## Problem

A 100 nm gate AlGaN/GaN high-electron-mobility transistor operates at low overdrive. Its channel is treated as a model two-dimensional channel with one parabolic subband, isotropic in-plane mass $m$, spin degeneracy 2 and valley degeneracy 1. The virtual source, $x=0$, is the top of the subband-edge barrier between source and drain, and $x$ increases towards the drain.

**Conventions.** $q>0$ is the elementary charge and $Q=qn>0$ is the magnitude of the sheet charge at $x=0$, counting carriers of both directions. $W$ is the gate width, $V\ge 0$ the intrinsic drain-source voltage, and $u=qV/kT$. $I>0$ is the current entering the drain terminal, so electrons flow towards $+x$. The backscattering coefficient $r$ is the fraction of the flux injected at $x=0$ by the source that returns to $x=0$; it is taken at the operating bias.

**Show in two ways that**

$$I=WQv_T\,\frac{B\,(1-e^{-u})}{1+B\,e^{-u}},\qquad B=\frac{1-r}{1+r},$$

and evaluate the current for the data given in the numerical part.

## Thermal velocity

For nondegenerate carriers, the stream moving towards $+x$ has a distribution proportional to $e^{-mv_x^2/2kT}$ on $v_x>0$. Its mean velocity is

$$v_T=\frac{\int_0^\infty v\,e^{-mv^2/2kT}\,dv}{\int_0^\infty e^{-mv^2/2kT}\,dv}=\frac{kT/m}{\sqrt{\pi kT/2m}}=\sqrt{\frac{2kT}{\pi m}} .$$

This one-sided mean is the $v_T$ of the result. A stream of this shape with sheet density $n_\pm$ carries the flux $F_\pm=n_\pm v_T$ per unit width, where both fluxes are counted as positive.

## Route 1: occupation of the states at the barrier top

**Step 1. Forward states.** Let $E_0$ be the subband edge at $x=0$, $\mu_S$ the source Fermi level and $\eta=(\mu_S-E_0)/kT$. States with $k_x>0$ are filled by the source:

$$f_+(\mathbf k)=f_S=\exp\!\left(\eta-\frac{\hbar^2k^2}{2mkT}\right).$$

Integration over the half-plane $k_x>0$ gives

$$n_+=\frac{2}{(2\pi)^2}\,\pi\int_0^\infty k\,f_S\,dk=\frac{mkT}{2\pi\hbar^2}\,e^{\eta}.$$

**Step 2. Backward states.** A carrier with $k_x<0$ at $x=0$ was either injected by the source and turned back, or injected by the drain and transmitted. The drain Fermi level lies $qV$ lower, so at the same energy $f_D=f_Se^{-u}$. With the same $r$ for both injection sides, and for every energy and direction,

$$f_-=r f_S+(1-r)f_D=\rho f_S,\qquad \rho=r+(1-r)e^{-u}.$$

At $V=0$ this gives $\rho=1$, the equal filling of both directions that equilibrium requires.

**Step 3. Charge and current.** The backward stream has the mirrored thermal distribution multiplied by $\rho$. Hence $n_-=\rho n_+$ and

$$Q=q n_+(1+\rho),\qquad I=Wq n_+v_T(1-\rho).$$

Elimination of $n_+$ yields

$$I=WQv_T\,\frac{1-\rho}{1+\rho}.$$

**Step 4. Insertion of $\rho$.** The two combinations are

$$1-\rho=(1-r)(1-e^{-u}),\qquad 1+\rho=(1+r)+(1-r)e^{-u}.$$

Division of numerator and denominator by $1+r$ gives

$$I=WQv_T\,\frac{B(1-e^{-u})}{1+Be^{-u}}.\qquad\blacksquare$$

## Route 2: differential equations for two opposed fluxes

This route follows the fluxes through the channel and obtains $r$ from the scattering along the way.

**Step 1. Flux equations.** Let $\psi(x)=[E_0(x)-E_0(0)]/kT$ be the scaled subband edge, with $\psi(0)=0$ and $\psi'\le 0$ up to the drain end $x=L$. Within $dx$, a fraction $a(x)\,dx$ of the forward flux is turned back and a fraction $b(x)\,dx$ of the backward flux is turned forward. In the steady state,

$$\frac{dF_+}{dx}=-aF_++bF_-,\qquad \frac{dF_-}{dx}=-aF_++bF_- .$$

Their difference shows that the net flux $J=F_+-F_-$ is constant.

**Step 2. Detailed balance.** The coefficients depend on the profile, not on the occupation. Their difference can therefore be fixed by equilibrium in the same profile, where $F_+=F_-\propto e^{-\psi}$. Insertion into either flux equation gives

$$b-a=-\psi' .$$

**Step 3. Boundary conditions.** The source sets $F_+(0)=F_S$. The drain emits a thermal flux proportional to $e^{(\mu_D-E_0(L))/kT}$, where $\mu_D=\mu_S-qV$. With the same mass at both ends,

$$F_-(L)=F_S\,e^{-u-\psi(L)} .$$

**Step 4. Integration.** Replacing $F_-$ by $F_+-J$ gives $F_+'=-\psi'F_+-bJ$, or

$$\frac{d}{dx}\left(e^{\psi}F_+\right)=-bJe^{\psi}.$$

Integration from 0 to $L$, with $F_+(L)=J+F_-(L)$, leads to

$$J\left[e^{\psi(L)}+\int_0^L b\,e^{\psi}dx\right]=F_S(1-e^{-u}).$$

Since $b=a-\psi'$,

$$\int_0^L b\,e^\psi dx=\Lambda+1-e^{\psi(L)},\qquad \Lambda=\int_0^L a\,e^{\psi}dx .$$

The terms in $e^{\psi(L)}$ cancel, and

$$J=\frac{F_S(1-e^{-u})}{1+\Lambda}.$$

**Step 5. Identification of $r$.** With the drain emission set to zero in the same profile, the integration gives $J=F_S/(1+\Lambda)$. The returning fraction is therefore

$$r=\frac{F_S-J}{F_S}=\frac{\Lambda}{1+\Lambda},\qquad 1-r=\frac{1}{1+\Lambda}.$$

With the source injection set to zero instead, the integration gives $-J=e^{\psi(L)}F_-(L)/(1+\Lambda)$. The factor $e^{\psi(L)}$ is the share of the thermal drain flux with enough longitudinal energy to surmount the barrier. Relative to that share, the transmitted fraction is again $1-r$. The equality of $r$ for the two sides is thus derived here.

**Step 6. Charge at the virtual source.** At $x=0$ the sheet charge is

$$Q=\frac{q(F_++F_-)}{v_T}=\frac{q(2F_S-J)}{v_T}.$$

With $I=WqJ$,

$$I=WQv_T\,\frac{J}{2F_S-J}=WQv_T\,\frac{1-e^{-u}}{1+2\Lambda+e^{-u}} .$$

From Step 5, $B=(1-r)/(1+r)=1/(1+2\Lambda)$. Multiplication of numerator and denominator by $B$ gives

$$I=WQv_T\,\frac{B(1-e^{-u})}{1+Be^{-u}}.\qquad\blacksquare$$

## Limits of the result

- **Large drain voltage.** For $u\to\infty$ at fixed $Q$ and $r$, $I\to WQv_TB$.
- **Small drain voltage.** For $u\to0$, $I\to WQv_T\,\dfrac{1-r}{2}\,\dfrac{qV}{kT}$, with $r$ taken at $V=0$.
- **No backscattering.** For $r=0$, $I=WQv_T\tanh(qV/2kT)$.

## Numerical part

**Data.** The temperature is 300 K, the gate length $L=$ 100 nm, the width $W=$ 0.1 mm and the intrinsic drain voltage $V=$ 0.1 V. The assumed model parameters are a mass of 0.2 free-electron masses, a sheet density $n=$ 10¹¹ cm⁻² representing low overdrive, and a constant backscattering length $\lambda=1/a=$ 50 nm. The subband edge is assumed to fall linearly by $qV$ over the gate length, so $\psi=-ux/L$. The numbers below belong to this model.

**Backscattering.** The integral of Route 2 becomes

$$\Lambda=\frac{1}{\lambda}\int_0^L e^{-ux/L}dx=\frac{\ell}{\lambda},\qquad \ell=L\,\frac{1-e^{-u}}{u},\qquad r=\frac{\ell}{\ell+\lambda}.$$

| Quantity | Value |
|---|---|
| $u=qV/kT$ | 3.87 |
| $\ell$ | 25.3 nm |
| $r$ | 0.336 |
| $B$ | 0.497 |
| $v_T$ | 1.20 × 10⁵ m/s |
| $I$ | 0.928 mA |

**Check of nondegeneracy.** Route 1 gives $n_+=n/(1+\rho)$ and hence

$$e^\eta=\frac{2\pi\hbar^2n_+}{mkT}.$$

Its value is 0.0686, below one tenth. For a given Fermi level, the ratio of the Boltzmann to the Fermi occupation is $1+f_S$, where $f_S$ is the Boltzmann value. The relative excess in any forward state is therefore at most $e^\eta$.

**Check of the charge.** Identifying $Q$ with the forward charge $qn_+$ alone would give $I=WQv_T(1-\rho)$. This is too large by the factor $1+\rho=$ 1.35, because the backward stream also contributes to $Q$.

**Conductance at zero drain voltage.** As $V\to0$ at the same $Q$, the profile becomes flat and $\ell\to L$. Then $1-r=\lambda/(L+\lambda)$, and

$$G_0=\left.\frac{dI}{dV}\right|_{V=0}=\frac{WQv_T}{2}\,\frac{\lambda}{L+\lambda}\,\frac{q}{kT}.$$

The model gives $G_0=$ 12.4 mS. Using the value of $r$ found at the operating voltage would overestimate this conductance, since the falling subband edge makes $\ell<L$ and so lowers $r$.

How far does the current follow the straight line $G_0V$ as the drain voltage rises? The plot compares the model current, with $r$ recalculated at each voltage, with this line and with the limit $r=0$, all at fixed $n=$ 10¹¹ cm⁻², $T=$ 300 K, $L=$ 100 nm, $W=$ 0.1 mm, $\lambda=$ 50 nm and a mass of 0.2 free-electron masses. The model current stays close to the line up to about $kT/q=$ 25.9 mV, then bends below it, and it remains below the curve without backscattering over the whole range shown.

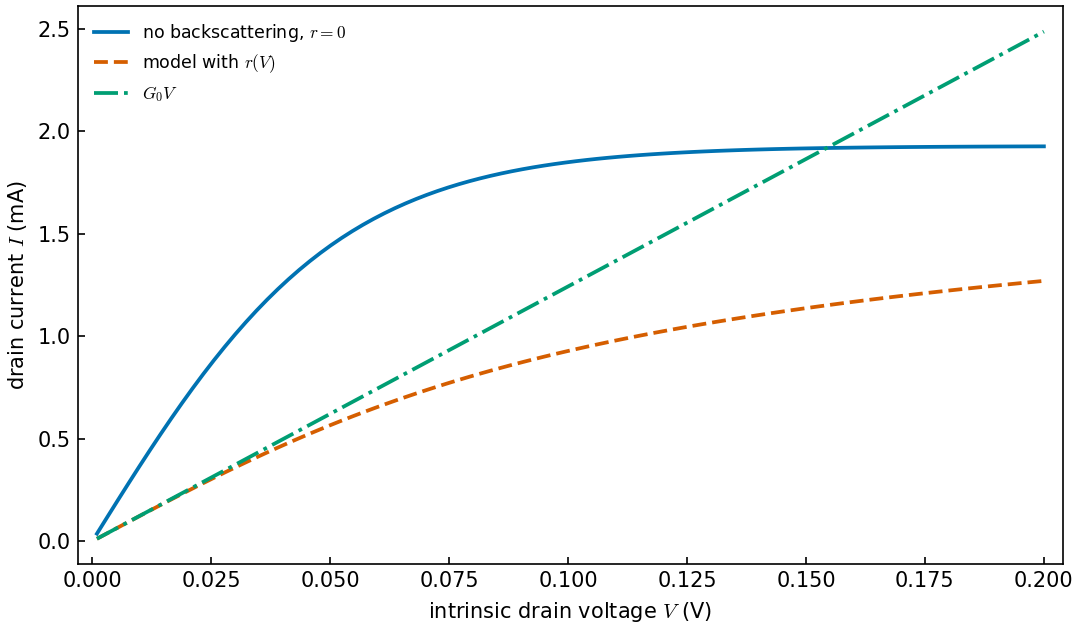

## What each route assumes

**Both routes** assume a steady state, one parabolic subband, nondegenerate reservoirs at a common temperature, and thermal half-distributions for both streams at $x=0$. The last premise gives both streams the same mean speed $v_T$. $Q$ and $r$ are the values at the operating bias, and $V$ excludes voltage drops in the access regions.

**Route 1** further assumes that $r$ is the same for source and drain injection and for all energies and directions. It needs neither a potential profile between the barrier top and the drain nor a local scattering law. It takes $r$ as given.

**Route 2** further assumes that two fluxes suffice to describe transport along the channel. Their local, linear scattering coefficients are independent of occupation and obey detailed balance in the operating profile. The subband edge does not rise towards the drain, and the drain emits a thermal flux at $x=L$. From these premises the route derives both the value of $r$ and its equality for the two injection sides. The constant $\lambda$ and the linear profile enter the numerical part, not the general proof.